# Comments on the wave velocities of a hexagonal crystal

**The statement.** Axis 3 lies along $c$, and $\theta$ is the angle between the wave normal and $c$. Write $s=\sin\theta$, $c=\cos\theta$, $\rho$ for the density and $v$ for the phase velocity. The stiffnesses $C_{IJ}$ follow the Voigt order 11, 22, 33, 23, 13, 12 with engineering shear strains. The crystal is homogeneous and unstressed, and its stress depends linearly on strain alone. Then

$$\rho v_{SH}^2=C_{66}s^2+C_{44}c^2,\qquad \rho v_\pm^2=\tfrac12\,(S\pm R),$$

$$S=C_{11}s^2+C_{33}c^2+C_{44},\qquad R=\sqrt{D^2+G^2},$$

$$D=(C_{11}-C_{44})s^2-(C_{33}-C_{44})c^2,\qquad G=2(C_{13}+C_{44})sc.$$

**Why one angle is enough.** A sixfold axis, rotation or screw, acts on the uniform stiffness tensor as a turn by $2\pi/6$. Use the combinations $x_1\pm ix_2$ as tensor indices. A turn by $\varphi$ multiplies each component by $e^{im\varphi}$, up to the sign convention for $m$, where $m$ is the number of $+$ indices minus the number of $-$ indices. Four indices give $|m|\le4$, while sixfold symmetry requires $m$ to be a multiple of 6. Hence $m=0$, and the tensor is unchanged by every turn about $c$. The wave normal may therefore be placed at $\mathbf n=(s,0,c)$.

**Why one wave separates.** Up to the index symmetries, the components with $m=0$ are the one whose four indices are all 3, and ${+}{-}33$, ${+}3{-}3$, ${+}{+}{-}{-}$ and ${+}{-}{+}{-}$. Exchanging $+$ and $-$ leaves each of them unchanged by those same symmetries. This exchange is the reflection $x_2\to-x_2$, so motion along axis 2 cannot couple to motion in the 1–3 plane.

**Where $C_{66}$ comes from.** The strain $e_1=-e_2=\varepsilon$ becomes a pure shear of magnitude $2\varepsilon$ after an eighth of a turn about $c$. Equal energies, $(C_{11}-C_{12})\varepsilon^2=2C_{66}\varepsilon^2$, give $C_{66}=(C_{11}-C_{12})/2$.

## First derivation: balance of forces

**The stresses.** Insert $\mathbf u=\mathbf a\,e^{i[k(sx_1+cx_3)-\omega t]}$ into the stress–strain law. Apart from the common factor $ik$ and the exponential, the stresses needed are

$$\sigma_1=C_{11}sa_1+C_{13}ca_3,\quad \sigma_3=C_{13}sa_1+C_{33}ca_3,\quad \sigma_5=C_{44}(ca_1+sa_3),$$

$$\sigma_4=C_{44}ca_2,\qquad \sigma_6=C_{66}sa_2.$$

**The equations of motion.** Newton's law is $\rho\,\partial_t^2u_i=\partial_j\sigma_{ij}$. The divergence supplies a second factor $ik$, and the minus signs on the two sides cancel. With $X=\rho\omega^2/k^2=\rho v^2$,

$$Xa_1=s\sigma_1+c\sigma_5=Pa_1+Ha_3,$$

$$Xa_3=s\sigma_5+c\sigma_3=Ha_1+Ta_3,$$

$$Xa_2=s\sigma_6+c\sigma_4=(C_{66}s^2+C_{44}c^2)a_2,$$

where

$$P=C_{11}s^2+C_{44}c^2,\quad T=C_{44}s^2+C_{33}c^2,\quad H=(C_{13}+C_{44})sc.$$

The third equation is the SH result.

**The square root.** The first two equations have a nonzero solution when their determinant vanishes:

$$(X-P)(X-T)=H^2.$$

The quadratic formula gives

$$X=\tfrac12\left[P+T\pm\sqrt{(P+T)^2-4PT+4H^2}\right].$$

Since $(P+T)^2-4PT=(P-T)^2$, the radicand is $(P-T)^2+4H^2$. Substitution gives $P+T=S$, $P-T=D$ and $2H=G$, which is the stated formula.

## Second derivation: stationary action over the polarisation angle

**The energy of a trial wave.** Take the real field $\mathbf u=\mathbf a\cos[k(sx_1+cx_3)-\omega t]$. Apart from the common factor $-k\sin[\dots]$, its strains are

$$e_1=sa_1,\quad e_2=0,\quad e_3=ca_3,\quad e_4=ca_2,\quad e_5=ca_1+sa_3,\quad e_6=sa_2.$$

The squared sine averages to one half, so the mean strain energy density is $k^2Q/4$ with

$$Q=C_{11}s^2a_1^2+C_{33}c^2a_3^2+2C_{13}sc\,a_1a_3+C_{44}(ca_1+sa_3)^2+(C_{66}s^2+C_{44}c^2)a_2^2.$$

The mean kinetic energy density is $\rho\omega^2|\mathbf a|^2/4$. The mean Lagrangian density is therefore

$$\bar L=\tfrac14\left[\rho\omega^2|\mathbf a|^2-k^2Q(\mathbf a)\right].$$

**Why varying the amplitude suffices.** Let the field and its variations be periodic in a box and a time interval that hold whole periods of the wave. The boundary terms of Hamilton's principle then cancel. The Lagrangian is quadratic in first derivatives, so its variation multiplies a sine from the wave by a derivative of the variation. Every harmonic in the variation averages to zero against that sine, except $\cos[\dots]$ with the phase of the wave itself. What remains is a change of $\mathbf a$.

**The SH wave.** The amplitude $a_2$ enters $\bar L$ through its square alone. Stationarity with $a_2\neq0$ gives $\rho\omega^2=k^2(C_{66}s^2+C_{44}c^2)$.

**The two in-plane waves.** Set $a_1=A\sin\psi$, $a_2=0$, $a_3=A\cos\psi$, where $\psi$ is the angle between the polarisation and $c$. Then $Q=A^2q(\psi)$. Stationarity in $A$ gives $\rho v^2=q(\psi)$, and stationarity in $\psi$ gives $q'(\psi)=0$. The double-angle formulas turn $q$ into

$$q(\psi)=\tfrac12\left[S-D\cos2\psi+G\sin2\psi\right].$$

The last two terms in the bracket form a sinusoid in $2\psi$ of amplitude $\sqrt{D^2+G^2}=R$. The stationary values of $q$ are thus $(S\pm R)/2$, as stated.

**A result that comes with it.** For $R\neq0$ the maximum lies at $\cos2\psi=-D/R$, $\sin2\psi=G/R$. The minimum lies a quarter turn away in $\psi$, so the two polarisations are perpendicular.

## What each route assumes

**Shared premises.** Both routes use a homogeneous, unstressed continuum, small strains, a sixfold axis and a plane wave without body forces.

**The first route** assumes momentum balance and a linear stress–strain law. It takes the symmetry $C_{31}=C_{13}$ as given; this makes the two off-diagonal coefficients equal.

**The second route** assumes a strain energy density and Hamilton's principle. The symmetry $C_{31}=C_{13}$ then follows, because both are the same second derivative of the energy.

**Real velocities** need one more premise in either route: $q$ and the SH coefficient must be positive. A positive definite strain energy ensures this, since a plane wave with $\mathbf a\neq0$ has nonzero strain.

## Comments on magnesium

**The input.** For hcp magnesium at room temperature, the values listed by D. N. Blaschke are $C_{11}=$ 59.5 GPa, $C_{12}=$ 26.12 GPa, $C_{13}=$ 21.805 GPa, $C_{33}=$ 61.55 GPa and $C_{44}=$ 16.35 GPa. They are taken here as the constants that govern the wave. The formulas give $\rho v^2$ in GPa:

| $\theta$ | SH | lower in-plane | upper in-plane |
|---|---|---|---|
| $0$ | 16.35 | 16.35 | 61.55 |
| $\pi/4$ | 16.52 | 19.35 | 57.52 |
| $\pi/2$ | 16.69 | 16.35 | 59.5 |

**What "nearly isotropic" hides.** Isotropy requires $C_{11}=C_{33}=C_{13}+2C_{44}$ and $C_{66}=C_{44}$. Then $R=C_{11}-C_{44}$ at every angle, and the in-plane roots are $C_{11}$ and $C_{44}$. In magnesium $C_{13}+2C_{44}$ is 54.51 GPa, below both $C_{11}$ and $C_{33}$. The density cancels in velocity ratios. From $\theta=0$ to $\pi/4$ the lower in-plane velocity changes by the factor 1.088 and the upper one by 0.9667. The lower velocity is the same at $0$ and $\pi/2$, so measurements along these two directions alone miss its change.

**What the signs label.** The roots $v_\pm$ coincide when $D$ and $G$ both vanish. With $C_{11}$ and $C_{33}$ above $C_{44}$, $D\neq0$ wherever $sc=0$; with $C_{13}+C_{44}\neq0$, $G\neq0$ elsewhere. The two in-plane branches of magnesium therefore never meet. At $\theta=\pi/4$ the upper polarisation is 0.77° away from the wave normal, which makes this wave quasi-longitudinal.

**Why "slow shear" is no fixed label.** The SH and lower in-plane branches do cross. Insert $X=C_{66}s^2+C_{44}c^2$ into $(X-P)(X-T)=H^2$ and divide by $s^2c^2$:

$$\tan^2\theta_\times=\frac{(C_{11}-C_{66})(C_{33}-C_{44})-(C_{13}+C_{44})^2}{(C_{11}-C_{66})(C_{66}-C_{44})}.$$

For magnesium $\theta_\times$ is 80.1°. At $\pi/4$ the SH wave is the slower shear wave; at $\pi/2$ it is the faster one.

$\rho v^2$ for the two shear branches of magnesium is plotted against $\theta$, with the listed stiffnesses held fixed. The branches start together at $\theta=0$; the lower in-plane one then rises well above the SH one, falls back, and crosses it at $\theta_\times$, the vertical line. At $\pi/2$ the lower in-plane branch is back at its starting value, while the SH branch ends slightly higher than it began.

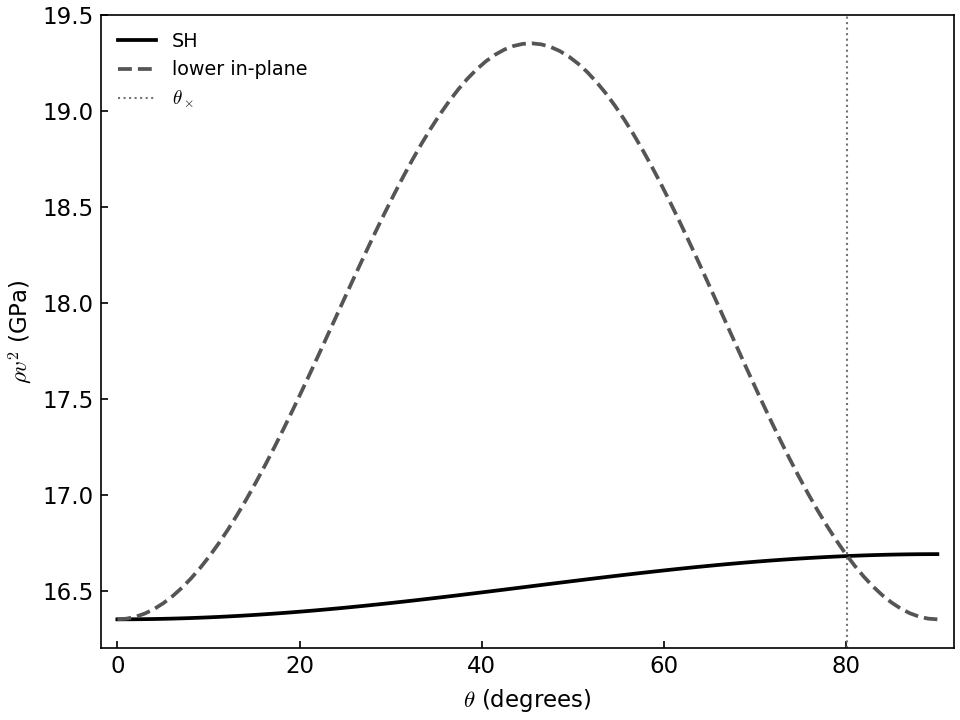

**What an oblique cut tells about $C_{13}$.** For $sc=0$, $C_{13}$ drops out of all three velocities. It also drops out of the sum $\rho v_+^2+\rho v_-^2=S$ at every angle. One in-plane velocity at an oblique angle, with the other constants known, gives

$$C_{13}=-C_{44}\pm\frac{\sqrt{(X-P)(X-T)}}{|sc|}.$$

The sign stays open, because the velocities contain $C_{13}+C_{44}$ through its square. Further angles do not settle it.

**How stability chooses the sign.** The uniform strain $e_1=e_2=\varepsilon$, $e_3=\eta$ has the energy density

$$W=(C_{11}+C_{12})\varepsilon^2+2C_{13}\varepsilon\eta+\tfrac12C_{33}\eta^2.$$

It is positive for every nonzero pair $(\varepsilon,\eta)$ when $C_{11}+C_{12}>0$ and $2C_{13}^2<C_{33}(C_{11}+C_{12})$. The rival value for magnesium, $-C_{13}-2C_{44}=$ −54.51 GPa, violates the second condition, while the listed $C_{13}$ satisfies it. Both values give the same real wave velocities. Real velocities in all directions therefore do not prove that a crystal is stable against uniform strain.